# In which direction does a weak external field cost a magnetic memory cell the most retention?

**Question.** I have a memory cell with a uniaxial free layer and thermal stability factor $\Delta_0=$ 80. It has to hold its data in an external field of 10 mT whose direction I do not control. For a macrospin I find the barrier $\Delta_0(1-h)^2$ of the disfavoured state when the field lies along the easy axis, with $h=H/H_k$. I find the same expression when the field is perpendicular to the axis. What happens in between, and which direction lowers the barrier most?

---

**Answer.** Let $\psi$ be the angle between the field and the easy axis. To first order in $h$, the barrier of the disfavoured state is

$$\Delta(\psi)=\Delta_0\left[1-2h\left(|\cos\psi|+|\sin\psi|\right)\right].$$

The lowest barrier occurs at $\psi=\pi/4$, or 45°, where the loss is $\sqrt2$ times the loss along either principal direction. The derivation follows.

## Premises and conventions

1. The free layer is a macrospin: a uniform magnetisation of fixed magnitude $M_s$, volume $V$ and unit direction $\mathbf m$.
2. Its anisotropy is uniaxial, with energy density $K\sin^2\theta$ and $K>0$, where $\theta$ is the angle between $\mathbf m$ and the easy axis $z$.
3. The field $\mathbf H$ is static and uniform, and $h=H/H_k\ll1$, where the anisotropy field $H_k$ is defined by $K=\mu_0M_sH_k/2$.
4. The temperature $T$ is fixed. Barriers are given in units of $k_BT$, so $\Delta_0=KV/(k_BT)$.

"Retention loss" here means the barrier loss $\Delta_0-\Delta$, and the "worst" direction is the one with the lowest barrier.

Choose the sense of $z$ so that the field component along it is not negative, and choose $x$ along the transverse field component. Then $0\le\psi\le\pi/2$ and

$$\mathbf H=H(\sin\psi,\,0,\,\cos\psi),\qquad \mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

The state near $\theta=\pi$ is the disfavoured one. At $\psi=\pi/2$ the two states are equivalent, and either may carry that name.

## Step 1: the energy in reduced form

The total energy is $E=KV\sin^2\theta-\mu_0M_sV\,\mathbf H\cdot\mathbf m$. Dividing by $KV$ and using $\mu_0M_sH/K=2h$ gives

$$e(\theta,\varphi)=\sin^2\theta-2h\left(\sin\psi\sin\theta\cos\varphi+\cos\psi\cos\theta\right).$$

A barrier $b$ in this reduced energy corresponds to $\Delta=\Delta_0b$.

## Step 2: the lowest path lies in the plane of the field

Separate the part that depends on $\varphi$:

$$e(\theta,\varphi)=e(\theta)+2h\sin\psi\sin\theta\,(1-\cos\varphi),\qquad e(\theta)=\sin^2\theta-2h\cos(\theta-\psi).$$

The added term is never negative for $0\le\theta\le\pi$. At each $\theta$, the energy is therefore at least $e(\theta)$, and $\varphi=0$ attains this value.

Both wells can thus be found on the half circle $\varphi=0$. A continuous path between them must pass through every intermediate $\theta$, including the angle $\theta_s$ at which $e(\theta)$ is highest between the wells. Its highest energy is at least $e(\theta_s)$, and the path along $\varphi=0$ reaches no more than that. With $\theta_m$ the disfavoured minimum, the barrier is

$$b=e(\theta_s)-e(\theta_m).$$

The problem on the sphere has become a problem in one angle.

## Step 3: where the stationary points are

The condition $e'(\theta)=0$ reads

$$\sin2\theta+2h\sin(\theta-\psi)=0.$$

At $h=0$ its solutions on $[0,\pi]$ are $0$, $\pi/2$ and $\pi$. The second derivative of $\sin^2\theta$ is $2\cos2\theta$, which is positive, negative and positive at these points, respectively. It vanishes at none of them, so for sufficiently small $h$ each solution continues into exactly one nearby solution. Away from these neighbourhoods $\sin2\theta$ is bounded away from zero, so no further solution appears. The point near $\pi/2$ is the maximum $\theta_s$, and the point near $\pi$ is the minimum $\theta_m$.

## Step 4: the energies at these points

Write $e=e_0+he_1$ with

$$e_0=\sin^2\theta,\qquad e_1=-2\cos(\theta-\psi),\qquad e_1'=2\sin(\theta-\psi).$$

Let a stationary point move from $\theta_0$ to $\theta_0+h\theta_1+O(h^2)$. The terms of order $h$ in $e'=0$ give

$$e_0''(\theta_0)\,\theta_1+e_1'(\theta_0)=0,\qquad \theta_1=-\frac{e_1'(\theta_0)}{e_0''(\theta_0)}.$$

Now expand the energy at the moved point. Since $e_0'(\theta_0)=0$, the displacement does not contribute at first order, and

$$e=e_0(\theta_0)+h\,e_1(\theta_0)+h^2\left[\frac{e_0''\theta_1^2}{2}+e_1'\theta_1\right]+O(h^3).$$

Inserting $\theta_1$ turns the bracket into $-\tfrac{1}{2}(e_1')^2/e_0''$, evaluated at $\theta_0$.

**Disfavoured minimum**, $\theta_0=\pi$. Here $e_0=0$, $e_1=2\cos\psi$, $e_1'=2\sin\psi$ and $e_0''=2$. Hence

$$\theta_m=\pi-h\sin\psi+O(h^2),\qquad e(\theta_m)=2h\cos\psi-h^2\sin^2\psi+O(h^3).$$

**Saddle**, $\theta_0=\pi/2$. Here $e_0=1$, $e_1=-2\sin\psi$, $e_1'=2\cos\psi$ and $e_0''=-2$. Hence

$$\theta_s=\frac{\pi}{2}+h\cos\psi+O(h^2),\qquad e(\theta_s)=1-2h\sin\psi+h^2\cos^2\psi+O(h^3).$$

To first order, the two field components act at different places. The component along the easy axis raises the disfavoured minimum, and the transverse component lowers the saddle. Both shrink the barrier.

## Step 5: the barrier

Subtracting the two energies gives

$$b(\psi)=1-2h(\cos\psi+\sin\psi)+h^2+O(h^3).$$

The second-order terms combine through $\cos^2\psi+\sin^2\psi=1$, so the correction $h^2$ is the same for every direction.

For a field at an arbitrary angle, the choice of axes in the premises replaces $\cos\psi$ and $\sin\psi$ by their magnitudes. To first order this gives

$$\boxed{\Delta(\psi)=\Delta_0\left[1-2h\left(|\cos\psi|+|\sin\psi|\right)\right]}$$

Your two special cases provide a check:

- At $\psi=0$ the minimum has $e=2h$. The saddle has $\cos\theta=-h$ and $e=1+h^2$. The difference is $(1-h)^2$.
- At $\psi=\pi/2$ the minimum has $\sin\theta=h$ and $e=-h^2$. The saddle has $e=1-2h$. The difference is again $(1-h)^2$.

Both agree with the expansion through order $h^2$.

## Step 6: the worst direction

For $0\le\psi\le\pi/2$,

$$\cos\psi+\sin\psi=\sqrt2\cos\left(\psi-\frac{\pi}{4}\right).$$

This sum equals $1$ at both ends of the interval and reaches its maximum $\sqrt2$ at $\psi=\pi/4$. The lowest first-order barrier is therefore

$$\Delta_{\min}=\Delta_0\left(1-2h\sqrt2\right).$$

Higher orders do not shift this angle when $h$ is sufficiently small. To see this, substitute $\theta'=3\pi/2-\theta$ and $\psi'=\pi/2-\psi$:

$$e_{\psi'}(\theta')=\cos^2\theta+2h\cos(\theta-\psi)=1-e_\psi(\theta).$$

The substitution turns the energy landscape upside down. It maps the saddle near $\pi/2$ to the minimum near $\pi$, and the minimum to the saddle. Their energy difference is unchanged, so

$$b(\psi)=b\left(\frac{\pi}{2}-\psi\right)$$

to all orders in $h$. The stationary points depend smoothly on $\psi$ and $h$, so the expansion may be differentiated:

$$\frac{d^2b}{d\psi^2}=2h(\cos\psi+\sin\psi)+O(h^3).$$

Since $\cos\psi+\sin\psi\ge1$, the curvature is positive throughout the interval for sufficiently small $h>0$. A convex function that is symmetric about $\pi/4$ has its minimum there.

## Step 7: the result for a given stored bit

Unless it is perpendicular to the easy axis, an external field disfavours one bit value and favours the other. The favoured minimum near $\theta=0$ has energy $-2h\cos\psi$ to first order, and it shares the same saddle. Its barrier is therefore $1+2h(\cos\psi-\sin\psi)$.

Both cases fit one formula if $\chi$, between $0$ and $\pi$, is the angle between the field and the stored magnetisation:

$$\Delta(\chi)=\Delta_0\left[1+2h(\cos\chi-\sin\chi)\right]=\Delta_0\left[1-2h\sqrt2\sin\left(\chi-\frac{\pi}{4}\right)\right].$$

The favoured state has $\chi=\psi$ and the disfavoured state has $\chi=\pi-\psi$. The greatest loss occurs at $\chi=3\pi/4$, where the field opposes the bit and is tilted by $\pi/4$ from the axis. At $\chi=\pi/4$ the first-order change vanishes. Since the macrospin is uniaxial, each of these directions stands for a whole cone around the easy axis.

If the cell must keep at least $\Delta_{\rm req}$ for both bit values and all field directions, the first-order condition is

$$\Delta_0\left(1-2h\sqrt2\right)\ge\Delta_{\rm req}.$$

## Numerical illustration

Take your cell with $\Delta_0=$ 80 and $\mu_0H=$ 10 mT. The anisotropy field is also needed, and I assume $\mu_0H_k=$ 400 mT for this model cell. Then

$$h=\frac{\mu_0H}{\mu_0H_k},$$

which is 0.0250. The table lists the first-order results for the disfavoured state. The last column is $e^{\Delta_0-\Delta}$, the factor by which the Boltzmann exponential $e^{-\Delta}$ grows relative to zero field. The escape rate grows by this same factor if its prefactor is unchanged.

| Angle $\psi$ | Loss $\Delta_0-\Delta$ | Barrier $\Delta$ | Growth of $e^{-\Delta}$ |
|---|---:|---:|---:|
| $0$ or $\pi/2$ | 4.00 | 76.00 | 54.6 |
| $\pi/8$ or $3\pi/8$ | 5.23 | 74.77 | 186 |
| $\pi/4$ | 5.66 | 74.34 | 286 |

Turning the field from the easy axis to $\pi/4$ multiplies the exponential by a further 5.24, although the field strength is unchanged.

The second-order term adds $\Delta_0h^2=$ 0.05 to every barrier in the table. Solving the stationary condition of Step 3 numerically at $\psi=\pi/4$ gives $\Delta=$ 74.39, compared with the first-order value of 74.34. For this model cell, the worst-case field direction thus lowers the stability factor from 80 to about 74.4.

The barrier $\Delta$ of the disfavoured state is plotted against the field angle $\psi$, with $\Delta_0=$ 80, $\mu_0H=$ 10 mT and $\mu_0H_k=$ 400 mT held fixed. Both the first-order formula and the numerical solution fall from equal values at the two principal directions to a minimum at $\psi=\pi/4$. The numerical curve lies slightly higher, by nearly the same amount at every angle.

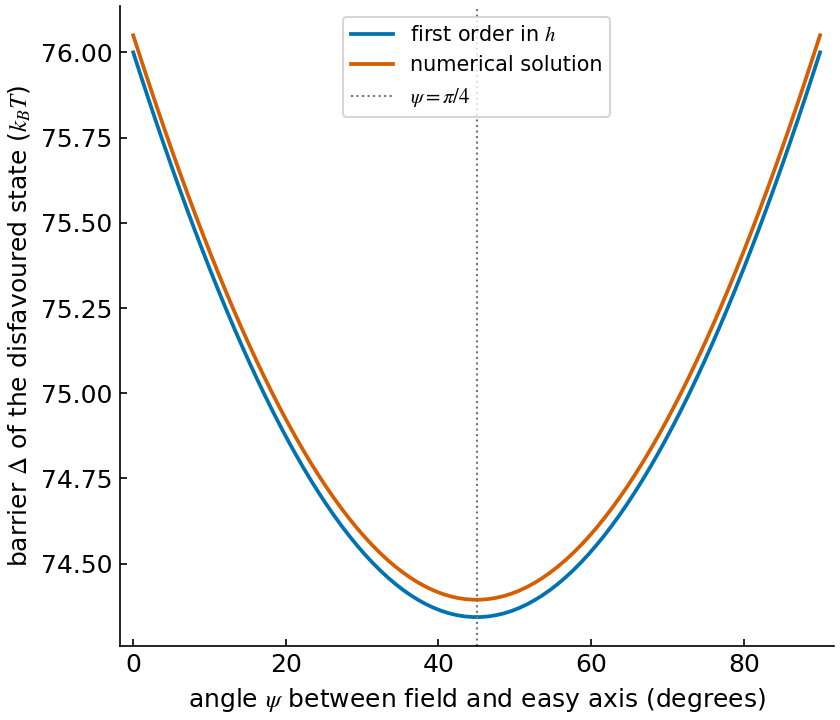

